\section*{Ostwald ripening: the general exponent family}

\subsection*{Statement}

Let particles of radius $R$ obey the growth law
\begin{equation}
\frac{dR}{dt}=A\,R^{2-n}\left(\frac{1}{R^*}-\frac{1}{R}\right),\qquad n\ge 2,
\label{law}
\end{equation}
where $A>0$ is constant and $R^*(t)$ is the radius that neither grows nor shrinks. Under premises P1 to P4 below, the scaled size $u=R/R^*$ has the cut-off
\begin{equation}
u_m=\frac{n}{n-1},
\label{cut}
\end{equation}
and the critical radius follows
\begin{equation}
R^{*n}(t)-R^{*n}(0)=Kt,\qquad K=\left(\frac{n-1}{n}\right)^{n-1}A .
\label{rate}
\end{equation}
When $R^{*n}(0)$ is dropped against $Kt$, the critical radius grows as $R^*\propto t^{1/n}$, the number of particles falls as $N\propto t^{-3/n}$ and the relative supersaturation falls as $t^{-1/n}$.

The exponent follows from the path of the solute and from how its geometry scales with $R$, as specified below. The last column is the mean scaled size, derived in step 4.

\begin{center}
\begin{tabular}{lcccc}
Controlling path & $n$ & $u_m$ & $K/A$ & $\langle u\rangle$\\
\hline
Interface of fixed width ($m=0$) & 2 & 2 & 1/2 & 0.889\\
Volume, or interface with $m=1$ & 3 & 3/2 & 0.444 & 1.00\\
Grain boundary & 4 & 4/3 & 0.422 & 1.03\\
Fixed number of pipes & 5 & 5/4 & 0.410 & 1.05\\
\end{tabular}
\end{center}

For trans-interface control with an interface width proportional to $R^m$, $m\ge 0$, and small against $R$, the exponent is $n=2+m$.

\subsection*{Premises}

\begin{itemize}
\item[P1.] Every particle obeys (\ref{law}) with the same $A$ and the same $R^*(t)$.
\item[P2.] Particles keep their shape, so that volume is proportional to $R^3$. They neither nucleate nor merge, they vanish at $R=0$, and their total volume is constant.
\item[P3.] The state is self-similar: the number of particles per unit of $u$ is $N(t)\,p(u)$ with $\int p\,du=1$, and $K=d(R^{*n})/dt$ is a positive constant.
\item[P4.] $p$ is an integrable density with a finite third moment. If it has a largest size, it vanishes there faster than every power of the distance to that size.
\end{itemize}

\subsection*{Proof}

\textbf{Step 1: scaled growth law.} Inserting $R=uR^*$ in (\ref{law}) gives
\begin{equation}
\frac{dR}{dt}=A\,R^{*\,1-n}\,u^{1-n}(u-1).
\end{equation}
By the definition of $K$, $\dot R^*/R^*=K/(nR^{*n})$. Hence
\begin{equation}
\frac{du}{dt}=\frac{1}{R^*}\frac{dR}{dt}-u\,\frac{\dot R^*}{R^*}
=\frac{1}{R^{*n}}\left[A\,u^{1-n}(u-1)-\frac{K}{n}\,u\right].
\end{equation}
Take $\tau=\ln\left[R^{*n}(t)/R^{*n}(0)\right]$ as the clock, for which $d\tau/dt=K/R^{*n}$, and set $\kappa=A/K$. Then
\begin{equation}
\frac{du}{d\tau}=w(u)=-\frac{P(u)}{n\,u^{n-1}},\qquad P(u)=u^n-n\kappa(u-1).
\label{w}
\end{equation}

\textbf{Step 2: zeros of the scaled velocity.} $P$ is strictly convex for $u>0$ and $P(0)=n\kappa>0$. Its minimum lies at $u_0=\kappa^{1/(n-1)}$, where
\begin{equation}
P(u_0)=u_0^{n}-n\,u_0^{n-1}(u_0-1)=u_0^{n-1}\left[n-(n-1)u_0\right].
\label{min}
\end{equation}
With $\kappa_m=[n/(n-1)]^{n-1}$, $P$ therefore has no zero for $\kappa<\kappa_m$, a double zero at $u_m=n/(n-1)$ for $\kappa=\kappa_m$, and two simple zeros $u_1<u_2$ for $\kappa>\kappa_m$.

\textbf{Step 3: selection of $\kappa$.} The total volume is proportional to $N R^{*3}\int u^3p\,du$. Its constancy requires $N\propto R^{*\,-3}\propto e^{-3\tau/n}$. Conservation of number along the $u$ axis,
\begin{equation}
\frac{\partial (Np)}{\partial\tau}+\frac{\partial (Npw)}{\partial u}=0,
\end{equation}
then becomes, with $j=wp$,
\begin{equation}
\frac{dj}{du}=\frac{3}{n}\,p,\qquad
\frac{1}{j}\frac{dj}{du}=\frac{3}{nw}=-\frac{3u^{n-1}}{P(u)}.
\label{flux}
\end{equation}
The second form holds wherever $j\neq0$. It is integrated separately on each interval between zeros of $P$.

\emph{Case $\kappa<\kappa_m$.} At large $u$, $u^{n-1}/P=1/u+O(u^{-n})$, so $j\propto u^{-3}$. Since $w\to-u/n$, $p\propto u^{-4}$ and the third moment diverges. P4 excludes this case.

\emph{Case $\kappa>\kappa_m$.} At $u_2$ the slope $P'(u_2)$ is positive. Integration of (\ref{flux}) gives $j\propto|u-u_2|^{-q}$ with $q=3u_2^{n-1}/P'(u_2)>0$, and so $p\propto|u-u_2|^{-q-1}$, which is not integrable from either side. Thus $p=0$ above $u_1$. Below $u_1$, where $P'(u_1)<0$, the same integration gives $p\propto(u_1-u)^{q_1-1}$ with $q_1=3u_1^{n-1}/|P'(u_1)|$. This is a power of the distance to the largest size, which P4 excludes.

\emph{Case $\kappa=\kappa_m$.} Near the double zero, $P\simeq b(u-u_m)^2$ with $b>0$. Above $u_m$, the logarithm of $|j|$ rises as $3u_m^{n-1}/[b(u-u_m)]$ when $u$ approaches $u_m$, so $p$ is not integrable and must vanish there. Below $u_m$, $j$ contains the factor $\exp\{-3u_m^{n-1}/[b(u_m-u)]\}$, which vanishes faster than every power. This case satisfies P4.

Hence $A/K=\kappa_m$, and integration of $d(R^{*n})/dt=K$ gives (\ref{rate}). The largest scaled size is (\ref{cut}).

\textbf{Step 4: size distribution.} Put $u=u_mx$. At $\kappa=\kappa_m$,
\begin{equation}
P=u_m^n\left(x^n-nx+n-1\right).
\end{equation}
Define
\begin{equation}
S(x)=\exp\left[-3\int_0^x\frac{y^{n-1}\,dy}{y^n-ny+n-1}\right],\qquad 0\le x<1,
\label{S}
\end{equation}
which falls from 1 to 0. By (\ref{flux}), $j\propto S$ and $p\propto dS/du$. Normalisation fixes $p=-dS/du$, so $S$ is the fraction of particles larger than $u_mx$. Integration by parts gives the mean
\begin{equation}
\langle u\rangle=u_m\int_0^1S(x)\,dx .
\label{mean}
\end{equation}
For $n=4$ the denominator in (\ref{S}) is $(1-y)^2(y^2+2y+3)$, and partial fractions yield
\begin{equation}
\begin{split}
S={}&(1-x)^{-7/6}\left(\frac{x^2+2x+3}{3}\right)^{-11/12}
\exp\left[-\frac{x}{2(1-x)}\right]\\
&\times\exp\left[-\frac{1}{6\sqrt2}\left(\arctan\frac{x+1}{\sqrt2}-\arctan\frac{1}{\sqrt2}\right)\right].
\end{split}
\label{S4}
\end{equation}

The exponent $n$ takes the values 2, 3, 4 and 5 in the plotted size distributions $p(u)$, each normalised to unit area and taken at $\kappa=\kappa_m$. As $n$ rises, the distribution becomes narrower and its peak higher, while the cut-off $u_m$ moves down from 2 to 5/4.

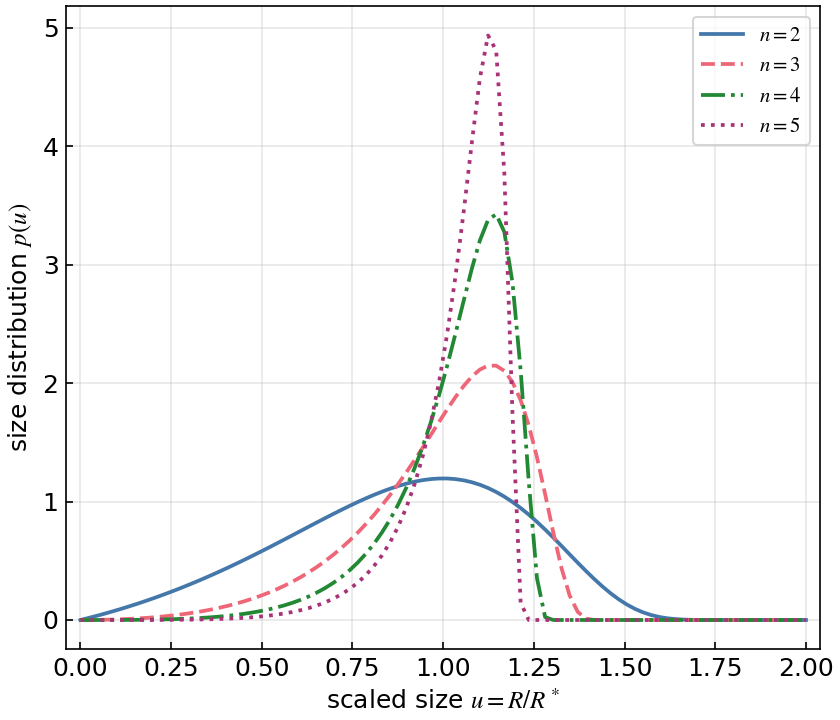

\textbf{Step 5: consistency with the volume balance.} Multiply $dj/du=3p/n$ by $u^3$ and integrate from 0 to $u_m$. The boundary terms vanish, because $j$ is finite at 0 and zero at $u_m$, and
\begin{equation}
-3\int u^2w\,p\,du=\frac{3}{n}\int u^3p\,du .
\end{equation}
With $w=\kappa u^{1-n}(u-1)-u/n$ the terms in $u^3$ cancel, leaving
\begin{equation}
\langle u^{4-n}\rangle=\langle u^{3-n}\rangle .
\label{bal}
\end{equation}
This is the condition that the sum of $R^2\,dR/dt$ over all particles is zero. For $n=3$ it makes $R^*$ the arithmetic mean radius, and for $n=4$ the harmonic mean radius.

\subsection*{The exponent for each path}

Consider spherical Al$_2$Cu particles in a dilute Al--Cu solution. Let $\Omega$ be the particle volume per Cu atom and $c$ the number of Cu atoms per volume of the medium that carries the flux. The effective interfacial energy $\sigma$ is defined by a capillary energy $4\pi R^2\sigma$ per particle; on a grain boundary this energy includes the credit for the boundary area removed. Its derivative with respect to particle volume is $2\sigma/R$. With the chemical potential of Al held fixed and that of Cu varying as $k_BT\ln c$, equilibrium at the particle gives, to first order in $\ell/R$,
\begin{equation}
c_R=c_\infty\left(1+\frac{\ell}{R}\right),\qquad \ell=\frac{2\sigma\Omega}{k_BT},
\label{GT}
\end{equation}
where $c_\infty$ is the value at a flat interface. The mean concentration $\bar c=c_\infty(1+\ell/R^*)$ defines $R^*$, so the relative supersaturation is $\ell/R^*$ and
\begin{equation}
\bar c-c_R=c_\infty\ell\left(\frac{1}{R^*}-\frac{1}{R}\right).
\end{equation}
Each arriving Cu atom is taken to add the volume $\Omega$. An inflow of $J$ atoms per time then gives $4\pi R^2\,dR/dt=\Omega J$.

\textbf{Grain boundary, $n=4$.} The boundary is an unbounded sheet of width $\delta$ and diffusivity $D_b$ that cuts the particle through its centre. Diffusion is steady, with $c=c_R$ at $r=R$ and $c=\bar c$ at $r=\lambda R$, where $\lambda>1$ is constant. The solution of the radial Laplace equation is
\begin{equation}
c(r)=c_R+(\bar c-c_R)\frac{\ln(r/R)}{\ln\lambda},
\end{equation}
so that
\begin{equation}
J=2\pi r\,\delta D_b\frac{dc}{dr}=\frac{2\pi\delta D_b(\bar c-c_R)}{\ln\lambda}.
\end{equation}
This inflow is independent of $R$ apart from the driving difference. Hence $dR/dt\propto R^{-2}(1/R^*-1/R)$, which is (\ref{law}) with $n=4$ and
\begin{equation}
A=\frac{\delta D_b\,\Omega c_\infty\ell}{2\ln\lambda}.
\label{Ab}
\end{equation}
The constancy of $\lambda$ is a separate premise. At fixed particle volume per boundary area, the mean spacing grows as $R^{*3/2}$, so a screening distance tied to the spacing would make $\lambda$ grow as $R^{*1/2}$.

\textbf{Fixed number of pipes, $n=5$.} Let $z$ pipes of cross-section $a$ and diffusivity $D_p$ meet each particle, and let the concentration change over a length $\beta R$ with constant $\beta$. Then $J=zaD_p(\bar c-c_R)/(\beta R)$, so $dR/dt\propto R^{-3}(1/R^*-1/R)$ and
\begin{equation}
A=\frac{zaD_p\,\Omega c_\infty\ell}{4\pi\beta}.
\end{equation}

\textbf{Trans-interface, $n=2+m$.} Let the whole concentration difference fall across an interface of diffusivity $D_I$ and width $\omega=gR^m$, with constant $g$ and $\omega\ll R$. To leading order in $\omega/R$ the layer is planar and $J=4\pi R^2D_I(\bar c-c_R)/(gR^m)$, so $dR/dt\propto R^{-m}(1/R^*-1/R)$ and $A=D_I\Omega c_\infty\ell/g$.

\textbf{Volume, $n=3$.} Steady diffusion in an unbounded matrix of diffusivity $D$ gives $J=4\pi RD(\bar c-c_R)$, hence $A=D\Omega c_\infty\ell$. This path and the interface path with $m=1$ share both $n$ and $p(u)$, so neither the exponent nor the scaled distribution distinguishes them.

\subsection*{Illustration: Al$_2$Cu on grain boundaries of an Al--Cu line}

A model line is held at 550 K for 36000 s. Its boundary particles start in the self-similar state with $R^*(0)=$ 50 nm. The assumed parameters are $\delta=$ 0.5 nm, $D_b=$ 10⁻¹² m$^2$/s, $c_\infty=$ 0.5 nm$^{-3}$, $\Omega=$ 0.045 nm$^3$, $\sigma=$ 0.3 J/m$^2$ and $\lambda=$ 5.

Equation (\ref{GT}) gives $\ell=$ 3.56 nm, and (\ref{Ab}) gives $A=$ 1.24 × 10⁴ nm$^4$/s. With $n=4$, (\ref{rate}) gives $K=(3/4)^3A=$ 5240 nm$^4$/s. At the end of the anneal,
\begin{equation}
R^*=\left[R^{*4}(0)+Kt\right]^{1/4},
\end{equation}
which is 118 nm. The mean radius $\langle u\rangle R^*$ is 122 nm and the largest radius $4R^*/3$ is 158 nm.

The number of particles per boundary area falls to the fraction $[R^*(0)/R^*]^3=$ 0.0758 of its initial value. The relative supersaturation $\ell/R^*$ falls from 0.0711 to 0.0301. These values belong to the model line with its assumed parameters.